# HF outgassing from an anodized wall after a finite exposure: which time goes into the formula?

## Question

I am modelling how long a chamber wall keeps giving HF back after an exposure. The wall has an area $A$ = 1 m² and is coated with porous anodic alumina. I treat the coating as a thick absorber with an assumed effective diffusivity $D$ = 10⁻¹⁵ m²/s and an assumed concentration $C_0$ = 100 mol/m³ at its surface while the HF is on.

The exposure lasts $t_e$ = 30 min. Then the HF valve closes and a nitrogen purge of $\dot n$ = 0.001 mol/s starts. I want to know when the release has fallen to 5 ppm, counted as moles of HF per mole of nitrogen. The formula I have for the outgassing flux is

$$J=C_0\sqrt{\frac{D}{\pi}}\left[\frac{1}{\sqrt t}-\frac{1}{\sqrt{t+t_e}}\right].$$

The clock of my process log starts when the HF valve opens. If I use its reading for $t$ and integrate over the purge, the wall returns less than half of what it took up, although my model has nothing that could hold the rest. Where is the mistake, and how long do I have to purge?

## Answer

The formula is right, but its $t$ is the time since the **end** of the exposure. Inserting the time since the start skips the first part of the purge, when the flux is largest. I will set up the model, go through the wrong calculation, and then find and mend the line at which it fails.

### Model and conventions

The coating fills the half-space $x>0$ and is initially free of HF. Let $C(x,\tau)$ be the amount of HF per unit volume of coating, counting both the gas in the pores and the HF reversibly adsorbed on the pore walls. No HF is permanently bound as fluoride. With a constant effective diffusivity,

$$\frac{\partial C}{\partial\tau}=D\,\frac{\partial^2C}{\partial x^2}. \tag{1}$$

The surface is held at $C_0$ during the exposure and at zero afterwards. Since $D$ and $C_0$ are assumed, all numbers below belong to this model and are not measured properties of alumina.

There are two clocks. The log time $\tau$ starts when the HF valve opens, and the purge time

$$t=\tau-t_e$$

starts when it closes. The flux $J$ is positive out of the wall, towards negative $x$, so Fick's law gives $J=+D\,\partial C/\partial x$ at $x=0$. The release per mole of nitrogen is $y=AJ/\dot n$.

The building block is the response to a single step. If the surface concentration jumps from zero to $C_0$ and stays there, the profile a time $u$ later is $C_0S(x,u)$, where

$$S(x,u)=\operatorname{erfc}\frac{x}{2\sqrt{Du}}. \tag{2}$$

This function solves the diffusion equation, equals 1 at the surface, and tends to zero at any $x>0$ as $u\to0$. I call $u$ the *age* of the step. Differentiating at $x=0$ gives the flux that the step draws **into** the wall,

$$j(u)=C_0\sqrt{\frac{D}{\pi u}}. \tag{3}$$

The uptake per unit area during the exposure is therefore

$$M_0=\int_0^{t_e}j(u)\,du=2C_0\sqrt{\frac{Dt_e}{\pi}}, \tag{4}$$

which is 1.51 × 10⁻⁴ mol/m². The depth scale of the loaded zone is $\sqrt{Dt_e}$ = 1.34 µm. As a scale for the flux I use $J_*=j(t_e)$ = 4.21 × 10⁻⁸ mol/(m² s), which corresponds to $y_*=AJ_*/\dot n$ = 42.1 ppm.

### The wrong attempt

**This calculation is wrong, and so is its answer.** One of its five lines is at fault, and the later ones inherit the error.

**Line 1.** The surface history is the sum of an upward step of height $C_0$ and a downward step of the same height. The upward step is older by $t_e$.

**Line 2.** The upward step draws HF in and the downward step drives it out. If $u$ is the age of the younger step, the net outward flux is $j(u)-j(u+t_e)$.

**Line 3.** The elapsed time is what the log shows, so $u=\tau$.

**Line 4.** During the purge, $\tau\ge t_e$, the flux is then

$$J_{\rm w}=C_0\sqrt{\frac{D}{\pi}}\left[\frac{1}{\sqrt\tau}-\frac{1}{\sqrt{\tau+t_e}}\right].\qquad\text{(wrong)} \tag{5}$$

**Line 5.** By (5), the release starts at 12.3 ppm when the valve closes and falls to the target at $\tau$ = 64.4 min. Subtracting the exposure leaves a purge of **34.4 min (wrong)**.

Equation (5) has the right units, is positive, and decays to zero, so none of those checks exposes it.

### The symptom: the HF does not add up

Integrate (5) over the whole purge, from the closing of the valve onwards:

$$\int_{t_e}^{\infty}J_{\rm w}\,d\tau=2C_0\sqrt{\frac{D}{\pi}}\,\Big[\sqrt\tau-\sqrt{\tau+t_e}\Big]_{t_e}^{\infty}=(\sqrt2-1)\,M_0. \tag{6}$$

The wall returns 41.4 % of its uptake, and 58.6 % is unaccounted for. This is the deficit you found. The model contains no permanent trap, and with the surface held at zero its inventory tends to zero, as equation (10) below confirms. The integral must therefore equal $M_0$.

The missing fraction, $2-\sqrt2$, contains none of $D$, $C_0$ and $t_e$. No adjustment of these parameters can restore the balance.

Extending the integral of (5) back to $\tau=0$ does give $M_0$, but that is no repair. It counts an outward flux during the exposure, when the true flux is inward and is given by (3).

A second symptom appears at the moment the valve closes. Just below the surface the concentration is still $C_0$, while the surface itself has dropped to zero. As long as the emptied layer, of thickness about $\sqrt{Dt}$, is much thinner than $\sqrt{Dt_e}$, the wall responds like a uniformly filled one. Its outward flux must then approach $j(t)$, which grows without bound as $t\to0$. Equation (5) instead starts from the finite value

$$J_{\rm w}(\tau=t_e)=\left(1-\frac{1}{\sqrt2}\right)J_*.$$

The early $t^{-1/2}$ decay is absent from the wrong result.

### The faulty line

It is **line 3**. The younger step is the downward one, and it is made when the valve closes. At log time $\tau$ its age is

$$u=\tau-t_e=t.$$

The log time is the age of the *older* step. Setting $u=\tau$ makes both steps too old by $t_e$, so (5) describes an exposure that ran from $\tau=-t_e$ to $\tau=0$. When the real valve closes, that fictitious wall has already been purged for a time $t_e$. In terms of the purge time, the wrong flux is the correct one shifted:

$$J_{\rm w}(t)=J(t+t_e). \tag{7}$$

### The mended derivation

Equation (1) is linear, so the responses to the two steps add. For $t>0$ the upward step has age $t+t_e$ and the downward step has age $t$:

$$C=C_0\left[\operatorname{erfc}\frac{x}{2\sqrt{D(t+t_e)}}-\operatorname{erfc}\frac{x}{2\sqrt{Dt}}\right]. \tag{8}$$

Each term solves (1). At $x=0$ both terms in the bracket equal 1, so the surface concentration is zero. As $t\to0$ at fixed $x>0$, the second term vanishes and leaves $C_0S(x,t_e)$, the profile at the end of the exposure. Thus (8) meets both the boundary condition and the initial condition of the purge.

Taking $D\,\partial C/\partial x$ at the surface gives

$$\boxed{J(t)=C_0\sqrt{\frac{D}{\pi}}\left[\frac{1}{\sqrt t}-\frac{1}{\sqrt{t+t_e}}\right],\qquad t=\tau-t_e>0.} \tag{9}$$

To work directly from the log, write the bracket as $(\tau-t_e)^{-1/2}-\tau^{-1/2}$.

**The balance now closes.** Integrating (8) over depth, with $\int_0^\infty\operatorname{erfc}z\,dz=1/\sqrt\pi$, gives the inventory per unit area:

$$M(t)=2C_0\sqrt{\frac{D}{\pi}}\left(\sqrt{t+t_e}-\sqrt t\right). \tag{10}$$

It starts at $M_0$, tends to zero, and satisfies $-dM/dt=J$. Everything that went in comes out. At $t=t_e$ the inventory is $(\sqrt2-1)M_0$, so the amount released in the first $t_e$ of the purge is $(2-\sqrt2)M_0$. That is the amount missing from (6), as the shift (7) requires.

**The two limits.** With $s=t/t_e$, equation (9) becomes

$$J=J_*f(s),\qquad f(s)=\frac{1}{\sqrt s}-\frac{1}{\sqrt{s+1}}. \tag{11}$$

For $s\ll1$ the first term dominates:

$$J\simeq C_0\sqrt{\frac{D}{\pi t}}\qquad(t\ll t_e).$$

This is the early decay that the wrong attempt lacked. It is independent of the length of the exposure.

For $s\gg1$, expand $(1+1/s)^{-1/2}=1-1/(2s)+3/(8s^2)-\dots$ in the second term. The leading contributions of the two steps cancel, leaving

$$f(s)=\frac{1}{2s^{3/2}}\left(1-\frac{3}{4s}+\dots\right),$$

and hence

$$J\simeq\frac{C_0t_e}{2\,t^{3/2}}\sqrt{\frac{D}{\pi}}\qquad(t\gg t_e). \tag{12}$$

The late flux is proportional to $t_e$, so the tail carries the memory of how long the wall was exposed. The two asymptotes cross at $t=t_e/2$, here 15 min into the purge.

### How large the error is

**In the flux.** By (7) and (11), the ratio of wrong to correct flux at the same moment is

$$\frac{J_{\rm w}}{J}=\frac{f(s+1)}{f(s)}. \tag{13}$$

The derivative $f'(s)=-\tfrac12\left[s^{-3/2}-(s+1)^{-3/2}\right]$ is negative for all $s>0$. The ratio is therefore below 1, and the slip underestimates the release throughout the purge. For your parameters:

| Purge time $t$ (min) | Correct $y$ (ppm) | Wrong $y$ (ppm) | $J_{\rm w}/J$ |
|---|---|---|---|
| 1 | 189 | 11.9 | 0.063 |
| 10 | 36.4 | 8.89 | 0.24 |
| 30 | 12.3 | 5.46 | 0.44 |
| 120 | 2.22 | 1.64 | 0.74 |
| 600 | 0.227 | 0.211 | 0.93 |

The limits of (13) are

$$\frac{J_{\rm w}}{J}\simeq\left(1-\frac{1}{\sqrt2}\right)\sqrt s\quad(s\ll1),\qquad\frac{J_{\rm w}}{J}\simeq1-\frac{3}{2s}\quad(s\gg1).$$

At the start of the purge the wrong flux is too small by a factor that grows without bound. Late in the purge the ratio tends to 1, so both expressions share the tail (12). A check of the leading $t^{-3/2}$ term would not reveal the slip either.

**In the purge time.** The target is reached when $f(s)=y_{\rm target}/y_*$ = 0.119. Since $f$ decreases monotonically from infinity to zero, there is one root, $s$ = 2.15. The required purge is

**$t$ = 64.4 min after the valve closes**, or $\tau$ = 94.4 min on the log.

The wrong attempt gave 34.4 min, which is short by 46.6 %. If you stopped then, the wall would still be releasing 10.6 ppm, more than twice the target. Even at the correct time, (10) shows that 30.9 % of the uptake is still in the coating.

The shift (7) accounts for both the low flux and the short purge, as the plot of the release against purge time shows for your wall with $t_e$ = 30 min. The correct curve (9) passes from the early $t^{-1/2}$ limit to the $t^{-3/2}$ tail (12), while the wrong curve (5) starts almost flat, stays below it, and shares only the tail. The wrong curve therefore crosses the 5 ppm target at 34.4 min, one exposure time before the correct one does at 64.4 min.

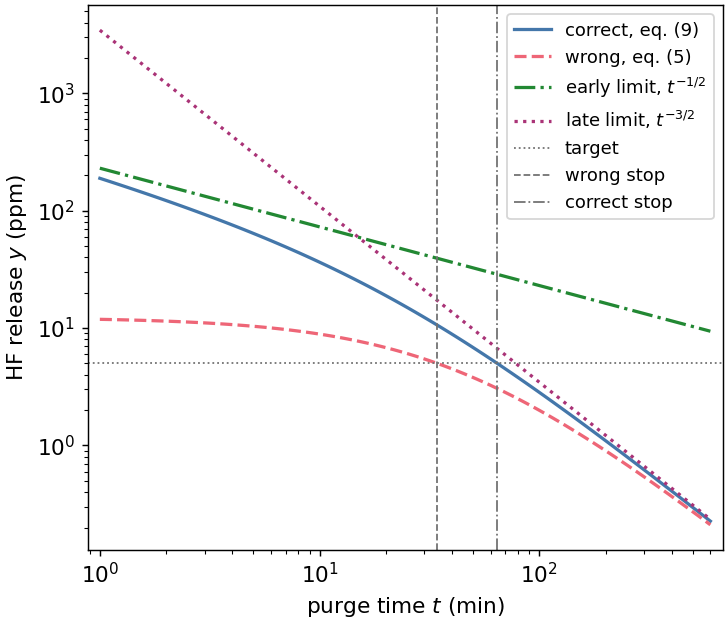

By (7), the shortfall is one full exposure time $t_e$ for any target below the wrong starting value of 12.3 ppm. Tightening the target lengthens the purge but leaves this shortfall unchanged. For a target above that value, the wrong attempt calls for no purge at all. A target of 20 ppm, for example, would appear to be met at once, whereas (9) requires 18.9 min.

These results hold under the premises used above: an initially empty half-space, a constant effective diffusivity, reversible uptake, and a surface concentration that switches abruptly from $C_0$ to zero and stays there during the purge.